\section{Pathway selection by phase cycling}

The signal produced by a sequence of collinear pulses is a sum over excitation pathways, each of which carries an integer combination of the pulse phases. We derive this phase dependence, the constraint that population detection puts on it, and the discrete Fourier sum that extracts a chosen combination.

\subsection{Premises and conventions}

The system has a finite number of levels, a Hamiltonian $H_0$ and an excitation number operator $N$ with integer eigenvalues, with $[H_0,N]=0$. Its dipole operator along the common polarisation of the pulses is $\mu(B+B^\dagger)$, where $\mu$ is real and $B^\dagger$ adds one excitation: $[N,B^\dagger]=B^\dagger$. Four pulses centred at times $t_1<t_2<t_3<t_4$ produce the field
\begin{equation}
E(t)=\sum_{j=1}^{4}E_j(t-t_j)\cos[\omega_L(t-t_j)-\phi_j].
\end{equation}
The envelopes $E_j$ are real, integrable and independent of the phases $\phi_j$. In the dipole and rotating-wave approximations the Hamiltonian is $H_0-\hbar W(t)$, with
\begin{equation}
W(t)=\sum_{j=1}^{4}\left[g_j(t)e^{i\phi_j}B^\dagger+g_j^*(t)e^{-i\phi_j}B\right],\qquad
g_j(t)=\frac{\mu}{2\hbar}E_j(t-t_j)e^{-i\omega_L(t-t_j)}.
\label{eq:W}
\end{equation}
This fixes the sign convention: $B^\dagger$ comes with $e^{+i\phi_j}$ and $B$ with $e^{-i\phi_j}$. The density operator obeys the Lindblad equation
\begin{equation}
\dot\rho=\mathcal K\rho+i[W(t),\rho],\qquad
\mathcal K\rho=-\frac{i}{\hbar}[H_0,\rho]+\sum_\nu\left(C_\nu\rho C_\nu^\dagger-\tfrac12\{C_\nu^\dagger C_\nu,\rho\}\right).
\label{eq:master}
\end{equation}
We make three further assumptions.
\begin{enumerate}
\item Each jump operator changes the excitation number by a definite amount, $[N,C_\nu]=q_\nu C_\nu$.
\item Before each pulse sequence the system is in the same state $\rho_0$, with $\mathcal K\rho_0=0$ and $[N,\rho_0]=0$.
\item The signal is $S=\mathrm{tr}[A\rho(t_f)]$ at a time $t_f$ after the last pulse, where $A$ is Hermitian and $[A,N]=0$.
\end{enumerate}
The third assumption defines \emph{population detection}. It holds for any yield that is a weighted sum of the populations of levels of definite $N$.

\subsection{The phase signature of a pathway}

With the field-free propagator $\mathcal G(s)=e^{\mathcal Ks}$, Eq.~\eqref{eq:master} is equivalent to
\begin{equation}
\rho(t)=\rho_0+i\int_{-\infty}^{t}ds\,\mathcal G(t-s)[W(s),\rho(s)].
\end{equation}
Iteration gives $S$ as a series whose term of order $n$ in the field is
\begin{equation}
S^{(n)}=i^n\!\!\int\limits_{s_1<\dots<s_n<t_f}\!\!ds_1\cdots ds_n\,
\mathrm{tr}\Big\{A\,\mathcal G(t_f-s_n)\big[W(s_n),\dots\mathcal G(s_2-s_1)[W(s_1),\rho_0]\dots\big]\Big\}.
\label{eq:dyson}
\end{equation}
Insert Eq.~\eqref{eq:W} and expand the commutators. A \emph{pathway} is one of the resulting terms: for each interaction it specifies a pulse, an operator $B^\dagger$ or $B$, and the side of $\rho$ on which that operator acts. Since $\mathcal G$ does not increase the trace norm, the moduli of all pathways of order $n$ add up to at most
\begin{equation}
\frac{\|A\|}{n!}\Big(4\|B\|\sum_j\int|g_j|\,dt\Big)^{n}.
\end{equation}
The series therefore converges absolutely, and its terms may be regrouped.

Let pulse $j$ act $n_j^+$ times through $B^\dagger$ and $n_j^-$ times through $B$ in a given pathway. The phases enter through the factors shown in Eq.~\eqref{eq:W}, so the pathway is proportional to $\exp[i(a\phi_1+b\phi_2+c\phi_3+d\phi_4)]$, where
\begin{equation}
\mathbf m=(m_1,m_2,m_3,m_4)\equiv(a,b,c,d),\qquad m_j=n_j^+-n_j^-.
\end{equation}
We call $\mathbf m$ the \emph{signature} of the pathway. Collecting pathways of equal signature gives the Fourier series
\begin{equation}
S(\boldsymbol\phi)=\sum_{\mathbf m}S_{\mathbf m}\,e^{i\mathbf m\cdot\boldsymbol\phi},\qquad S_{-\mathbf m}=S_{\mathbf m}^*,
\label{eq:fourier}
\end{equation}
where the second relation holds because $S$ is real. The order of a pathway is
\begin{equation}
n=\sum_j(n_j^++n_j^-)=w(\mathbf m)+2\sum_j\min(n_j^+,n_j^-),\qquad w(\mathbf m)=\sum_j|m_j|.
\label{eq:weight}
\end{equation}
Thus $S_{\mathbf m}$ consists of terms of orders $w,w+2,\dots$, and we call $w$ the \emph{weight} of the signature.

\subsection{The sum rule of population detection}

Define $R_\chi=e^{i\chi N}$. The commutation relations with $N$ give
\begin{equation}
R_\chi B^\dagger R_\chi^\dagger=e^{i\chi}B^\dagger,\qquad
R_\chi C_\nu R_\chi^\dagger=e^{iq_\nu\chi}C_\nu,\qquad
R_\chi H_0R_\chi^\dagger=H_0.
\end{equation}
Conjugation with $R_\chi$ therefore turns $W$ into the operator with every $\phi_j$ replaced by $\phi_j+\chi$. It commutes with $\mathcal K$, because each $C_\nu$ is accompanied by $C_\nu^\dagger$ and their phase factors cancel, and it leaves $\rho_0$ unchanged. If $\rho(t)$ solves Eq.~\eqref{eq:master} for the phases $\phi_j$, then $R_\chi\rho(t)R_\chi^\dagger$ is the solution for the phases $\phi_j+\chi$. Since $A$ commutes with $R_\chi$, both solutions give the same signal. By the uniqueness of Fourier coefficients, $S_{\mathbf m}[e^{i\chi(a+b+c+d)}-1]=0$ for every $\chi$, so $S_{\mathbf m}$ vanishes unless
\begin{equation}
a+b+c+d=0.
\label{eq:sumrule}
\end{equation}
This rule holds at every order in the field. It makes the weight even, and it allows us to set $\phi_4=0$ without loss of information, because $d$ follows from $a$, $b$ and $c$.

A signature that involves the phases of all four pulses has weight at least 4. At weight 4 its entries are $\pm1$, and Eq.~\eqref{eq:sumrule} requires two of each sign. The six possibilities form three complex-conjugate pairs, which we represent by the members with $d=-1$:
\begin{equation}
\mathbf m_{\rm R}=(-1,1,1,-1),\qquad
\mathbf m_{\rm NR}=(1,-1,1,-1),\qquad
\mathbf m_{\rm DQ}=(1,1,-1,-1).
\label{eq:targets}
\end{equation}
These three \emph{targets} are the rephasing, non-rephasing and double-quantum signatures.

\subsection{The discrete Fourier sum and its aliases}

Step the phase of pulse $j=1,2,3$ through the $L_j$ values $\phi_j=2\pi k_j/L_j$, with $k_j=0,\dots,L_j-1$, keeping $\phi_4=0$ and the delays fixed. From the recorded signals form
\begin{equation}
\tilde S_{\mathbf m}=\frac{1}{L_1L_2L_3}\sum_{k_1,k_2,k_3}S(\boldsymbol\phi)\,e^{-i(a\phi_1+b\phi_2+c\phi_3)}.
\label{eq:dft}
\end{equation}
When Eq.~\eqref{eq:fourier} is inserted, the contribution of a signature $\mathbf m'$ factorises into three geometric sums with integer $p=m_j'-m_j$,
\begin{equation}
\frac1L\sum_{k=0}^{L-1}e^{2\pi ikp/L}=
\begin{cases}1,&p\equiv0\pmod L,\\0,&\text{otherwise.}\end{cases}
\label{eq:kernel}
\end{equation}
In the first case every term equals 1. In the second, $z=e^{2\pi ip/L}$ differs from 1 while $z^L=1$, so the sum $(1-z^L)/(1-z)$ vanishes. Together with the sum rule this gives
\begin{equation}
\tilde S_{(a,b,c,d)}=\sum_{r_1,r_2,r_3\in\mathbb Z}
S_{(a+r_1L_1,\;b+r_2L_2,\;c+r_3L_3,\;d-r_1L_1-r_2L_2-r_3L_3)}.
\label{eq:alias}
\end{equation}
The discrete sum thus fixes each cycled index modulo its number of steps. The term with $r_1=r_2=r_3=0$ is the wanted coefficient. The other terms are its \emph{aliases}, and they are transmitted with the same unit factor. All remaining signatures cancel, whatever their size.

\subsection{Three steps per pulse}

Take $L_1=L_2=L_3=L\ge2$, and let $\mathbf m$ be one of the targets. By Eq.~\eqref{eq:alias}, each of the four entries of an alias $\mathbf m'$ differs from that of $\mathbf m$ by a multiple of $L$. The differences add up to zero, so at least two entries are changed. A changed entry has modulus at least $L-1\ge1$, and an unchanged entry has modulus 1. Hence
\begin{equation}
w(\mathbf m')\ge2(L-1)+2=2L.
\label{eq:bound}
\end{equation}
For $L\ge3$, equality requires that one entry $+1$ become $1-L$ and one entry $-1$ become $L-1$, with the other two unchanged. Each target therefore has four aliases of weight $2L$. For the rephasing target and $L=3$ they are
\begin{equation}
(2,-2,1,-1),\quad(2,1,-2,-1),\quad(-1,-2,1,2),\quad(-1,1,-2,2).
\label{eq:four}
\end{equation}
Multiply all envelopes by a common factor $\lambda$. Equations~\eqref{eq:weight}, \eqref{eq:alias} and \eqref{eq:bound} then give, for the $3\times3\times3$ grid,
\begin{equation}
\tilde S_{\mathbf m}=\lambda^4S_{\mathbf m}^{(4)}+O(\lambda^6),\qquad
\mathbf m=\mathbf m_{\rm R},\ \mathbf m_{\rm NR},\ \mathbf m_{\rm DQ}.
\label{eq:main}
\end{equation}
One set of 27 readings, summed with three sets of weights, separates the three fourth-order signals from one another and from every other contribution of order four or lower. The remainder in Eq.~\eqref{eq:main} has two parts. The aliases can be moved to order $\lambda^{2L}$ by increasing $L$. The higher-order pathways with the target's own signature pass every grid, since they have the same phase dependence as the wanted term.

No smaller grid of the form~\eqref{eq:dft} isolates all three targets at fourth order. For each cycled pulse $j$, at least one target has $m_j=+1$ and $d=-1$. If $L_j=1$, replacing this pair of entries by $(0,0)$ gives an alias of weight 2. If $L_j=2$, replacing it by $(-1,+1)$ gives an alias of weight 4. Each $L_j$ must therefore be at least 3. On the $2\times2\times2$ grid all six signatures with entries $\pm1$ are aliases of one another, and each of the three sums returns
\begin{equation}
\tilde S_{\mathbf m}=2\lambda^4\,\mathrm{Re}\left(S_{\rm R}^{(4)}+S_{\rm NR}^{(4)}+S_{\rm DQ}^{(4)}\right)+O(\lambda^6).
\label{eq:two}
\end{equation}

\subsection{The three signals of a three-level ladder}

Consider levels $g,e,f$ with $N=0,1,2$ and energies $0$, $\hbar\omega_0$, $\hbar(2\omega_0-\Delta)$, and let
\begin{equation}
B^\dagger=|e\rangle\langle g|+\kappa|f\rangle\langle e|,\qquad
A=|e\rangle\langle e|+Y|f\rangle\langle f|,\qquad
\rho_0=|g\rangle\langle g|.
\end{equation}
Here $\kappa$ is the real ratio of the two transition dipoles, and $Y$ is the yield of $f$ relative to that of $e$. We assume no relaxation up to $t_f$ and take the impulsive limit of Eq.~\eqref{eq:W}, $g_j(t)=\theta\,\delta(t-t_j)$, with equal real strengths $\theta$ and delays $\tau_j=t_{j+1}-t_j$. Pulse $j$ then acts as $\rho\to U_j\rho U_j^\dagger$, with $U_j=e^{i\theta X_j}$ and $X_j=e^{i\phi_j}B^\dagger+e^{-i\phi_j}B$. Since $X_j^3=\Omega^2X_j$ with $\Omega^2=1+\kappa^2$, the exponential series sums to
\begin{equation}
U_j=1+i\frac{\sin\Omega\theta}{\Omega}X_j+\frac{\cos\Omega\theta-1}{\Omega^2}X_j^2.
\end{equation}
With $F_j=e^{-iH_0\tau_j/\hbar}$, the signal to all orders in $\theta$ is
\begin{equation}
S(\boldsymbol\phi)=\langle\psi|A|\psi\rangle,\qquad
|\psi\rangle=U_4F_3U_3F_2U_2F_1U_1|g\rangle.
\label{eq:full}
\end{equation}

To find the leading term of $S_{\mathbf m}$, write $U_j\rho U_j^\dagger$ as the exponential of the commutator $i\theta[X_j,\,\cdot\,]$ acting on $\rho$. The factor $e^{im_j\phi_j}$ first appears in the term of order $|m_j|$, with coefficient $(i\theta)^{|m_j|}\mathcal B_{m_j}\rho/|m_j|!$. Here $\mathcal B_p$ is the $|p|$-fold commutator with $B^\dagger$ for $p>0$ and with $B$ for $p<0$, and $\mathcal B_0$ is the identity. Therefore
\begin{equation}
S_{\mathbf m}^{(w)}=\frac{(i\theta)^w}{|a|!\,|b|!\,|c|!\,|d|!}\,
\mathrm{tr}\left[A\,\mathcal B_d\,\mathcal G(\tau_3)\,\mathcal B_c\,\mathcal G(\tau_2)\,\mathcal B_b\,\mathcal G(\tau_1)\,\mathcal B_a\,\rho_0\right].
\label{eq:leading}
\end{equation}
Call the excitation number of the ket minus that of the bra the \emph{coherence order} of a matrix element. Free evolution preserves it, $\mathcal B_1$ raises it by one and $\mathcal B_{-1}$ lowers it by one. In the three delays it equals $a$, $a+b$ and $a+b+c$, so in the ladder these partial sums must lie between $-2$ and $2$ for a non-zero $S_{\mathbf m}$.

For the rephasing target the first commutator gives $-|g\rangle\langle e|$, which acquires the factor $e^{i\omega_0\tau_1}$. For the non-rephasing target it gives $|e\rangle\langle g|$, which acquires $e^{-i\omega_0\tau_1}$. In both cases the second commutator produces the stationary operator $|g\rangle\langle g|-|e\rangle\langle e|$, and the third produces $2|e\rangle\langle g|-\kappa|f\rangle\langle e|$. For the double-quantum target the successive operators are $|e\rangle\langle g|$, $\kappa|f\rangle\langle g|$ and $\kappa^2|e\rangle\langle g|-\kappa|f\rangle\langle e|$, and the second of them acquires $e^{-i(2\omega_0-\Delta)\tau_2}$. During $\tau_3$, $|e\rangle\langle g|$ acquires $e^{-i\omega_0\tau_3}$ and $|f\rangle\langle e|$ acquires $e^{-i(\omega_0-\Delta)\tau_3}$. For any operator $Z$, the last commutator and the trace give
\begin{equation}
\mathrm{tr}\big(A[B,Z]\big)=\mathrm{tr}\big([A,B]Z\big)=-\langle e|Z|g\rangle-\kappa(Y-1)\langle f|Z|e\rangle.
\end{equation}
Collecting the factors, with $(i\theta)^4=\theta^4$, we obtain
\begin{align}
S_{\rm R}^{(4)}&=-\theta^4e^{i\omega_0(\tau_1-\tau_3)}\left[2-\kappa^2(Y-1)e^{i\Delta\tau_3}\right],\label{eq:R}\\
S_{\rm NR}^{(4)}&=-\theta^4e^{-i\omega_0(\tau_1+\tau_3)}\left[2-\kappa^2(Y-1)e^{i\Delta\tau_3}\right],\label{eq:NR}\\
S_{\rm DQ}^{(4)}&=-\theta^4\kappa^2e^{-i\omega_0(\tau_1+\tau_3)}e^{-i(2\omega_0-\Delta)\tau_2}\left[1-(Y-1)e^{i\Delta\tau_3}\right].\label{eq:DQ}
\end{align}
At $\tau_3=\tau_1$ the rephasing signal is independent of $\omega_0$, so an average over a static distribution of $\omega_0$ does not attenuate it. In the non-rephasing signal the phases gathered during $\tau_1$ and $\tau_3$ add. The double-quantum signal oscillates in $\tau_2$ at the frequency of the $g$--$f$ coherence.

\subsection{Removal of scattered light}

Let $S$ be measured as a luminescence yield, and let linearly scattered laser light reach the same detector. We assume that the two intensities add without interference and that the detector is linear, so that its reading is $D=S+J$. If $u_j(t)e^{i\phi_j}$ is the scattered amplitude due to pulse $j$, the time-integrated scatter is
\begin{equation}
J(\boldsymbol\phi)=\int\Big|\sum_ju_je^{i\phi_j}\Big|^2dt=\sum_{j,l}M_{jl}\,e^{i(\phi_j-\phi_l)},\qquad
M_{jl}=\int u_ju_l^*\,dt.
\label{eq:scatter}
\end{equation}
Each term involves at most two pulses and is therefore independent of at least one of the three step indices $k_1,k_2,k_3$. For a target, the sum over that index in Eq.~\eqref{eq:dft} is Eq.~\eqref{eq:kernel} with $p=\pm1$, which vanishes for $L\ge2$. Hence
\begin{equation}
\tilde J_{\mathbf m}=0,\qquad\tilde D_{\mathbf m}=\tilde S_{\mathbf m}
\label{eq:removal}
\end{equation}
for all three targets. The argument does not use the values of the applied phases. The result $\tilde J_{\mathbf m}=0$ therefore survives reproducible errors in the phase and amplitude of each pulse, provided that each error depends on that pulse's own step index alone and the weights keep their nominal values.

Fluctuations from reading to reading do not cancel in this way. Let the scatter in reading $\mathbf k=(k_1,k_2,k_3)$ be $(1+\xi_{\mathbf k})J$, where the $\xi_{\mathbf k}$ are independent, with zero mean and variance $\sigma^2$. The residue in Eq.~\eqref{eq:dft} then has zero mean and mean squared modulus $\delta^2=\sigma^2L^{-6}\sum_{\mathbf k}J^2$. The signatures in Eq.~\eqref{eq:scatter} have entries $0$ or $\pm1$, so different ones remain different modulo any $L\ge3$. By Eq.~\eqref{eq:kernel} their cross terms drop out of $\sum_{\mathbf k}J^2$, and
\begin{equation}
\delta^2=\frac{\sigma^2}{L^3}\bigg[\Big(\sum_jM_{jj}\Big)^2+\sum_{j\ne l}|M_{jl}|^2\bigg].
\label{eq:noise}
\end{equation}
Averaging $n_c$ independent cycles divides $\delta^2$ by $n_c$.

\subsection{Illustration: a scattering TiO$_2$ film}

We model a TiO$_2$ film as a set of identical, independent ladders, and we assume that $\hbar\omega_0$ equals the compiled transport gap of rutile, $3.05$~eV (listed by He 2017). The other assumed parameters are $\hbar\Delta=20$~meV, $\kappa=1$, $Y=1.5$ and $\theta=0.05$, so the results belong to the model and are not properties of the oxide. The delays are $\tau_1=20$~fs, $\tau_2=30$~fs and $\tau_3=40$~fs. Readings are expressed in units of the luminescence obtained with every ladder in level $e$.

For the scattered amplitudes we assume $u_j=0$ before $t_j$ and $u_j=(2M_0/\tau_s)^{1/2}\exp[-(i\omega_0+1/\tau_s)(t-t_j)]$ afterwards. Integration from the later of $t_j$ and $t_l$ gives
\begin{equation}
M_{jl}=M_0\,e^{-|t_j-t_l|/\tau_s}\,e^{i\omega_0(t_j-t_l)},
\end{equation}
and we assume $M_0=0.01$ and $\tau_s=100$~fs. The phase-averaged scatter is $4M_0$, which is $3390$ times $|S_{\rm R}^{(4)}|$.

The table compares the fourth-order amplitudes of Eqs.~\eqref{eq:R}--\eqref{eq:DQ} with the sums~\eqref{eq:dft} of the full reading $D$, evaluated with Eqs.~\eqref{eq:full} and \eqref{eq:removal}.
\begin{center}
\begin{tabular}{lcccc}
\hline
 & $|S_{\mathbf m}^{(4)}|/\theta^4$ & \multicolumn{3}{c}{$|\tilde D_{\mathbf m}|/\theta^4$}\\
Target & & $L=2$ & $L=3$ & $L=4$\\
\hline
Rephasing & $1.885$ & $1.723$ & $1.868$ & $1.868$\\
Non-rephasing & $1.885$ & $1.723$ & $1.866$ & $1.867$\\
Double-quantum & $0.950$ & $1.723$ & $0.943$ & $0.942$\\
\hline
\end{tabular}
\end{center}
All three grids remove the scatter, by Eq.~\eqref{eq:removal}. The two-step grid returns the same mixture~\eqref{eq:two} for every target. The three-step grid separates the targets, with relative deviations $|\tilde D_{\mathbf m}-S_{\mathbf m}^{(4)}|/|S_{\mathbf m}^{(4)}|$ of $0.93$\%, $1.0$\% and $0.85$\%, in the order of the table.

For the rephasing target the two parts of this remainder can be told apart. The coherence orders in the three delays must be congruent to $-1,0,1$ modulo $L$ and lie between $-2$ and $2$. For $L=4$ these conditions admit no alias, so the four-step sum equals $S_{\rm R}$ to all orders in $\theta$. For $L=3$ they admit the first and last signatures of Eq.~\eqref{eq:four} and the eighth-order signature $(2,-2,-2,2)$. The difference between the complex three-step and four-step sums is the total of these aliases, and its modulus is $0.048$\% of $|S_{\rm R}|$. Equation~\eqref{eq:leading}, applied to the two sixth-order aliases, gives $0.048$\%.

With an assumed relative fluctuation $\sigma=0.001$ of the scatter, Eq.~\eqref{eq:noise} gives $\delta=1.41\,\theta^4$ for one cycle of 27 readings. Averaging $57$ such cycles brings the root-mean-square residue of the scatter below one tenth of the rephasing amplitude of the model film.

The pulse strength $\theta$ sets the balance between these errors, as the figure shows for the rephasing target on the three-step grid, with the delays, the ladder parameters, $M_0$, $\tau_s$ and $\sigma$ fixed at the values above. For weak pulses the deviation from fourth order, relative to $|S_{\rm R}^{(4)}|$, and the much smaller alias part, relative to $|S_{\rm R}|$, both grow as $\theta^2$, whereas the scatter residue $\delta/|S_{\rm R}^{(4)}|$ of one cycle falls as $\theta^{-4}$. The residue and the total deviation cross near $\theta=0.10$, where each is about $4$\%.

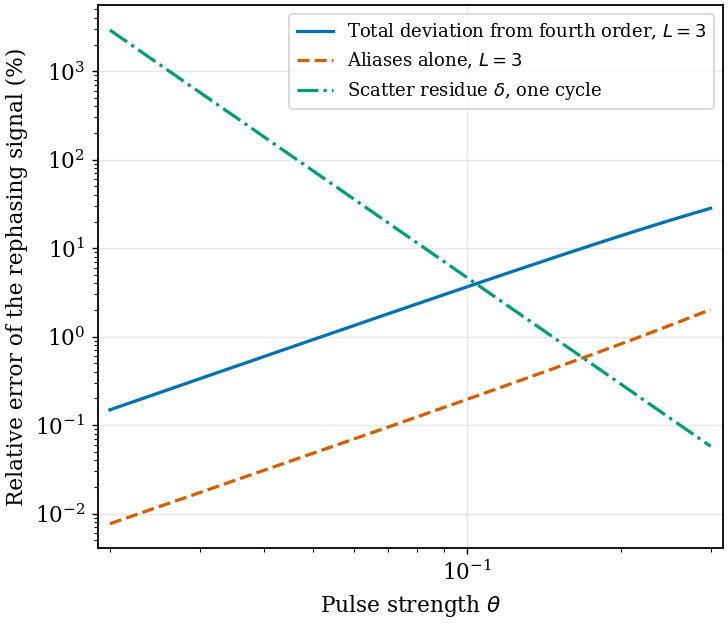

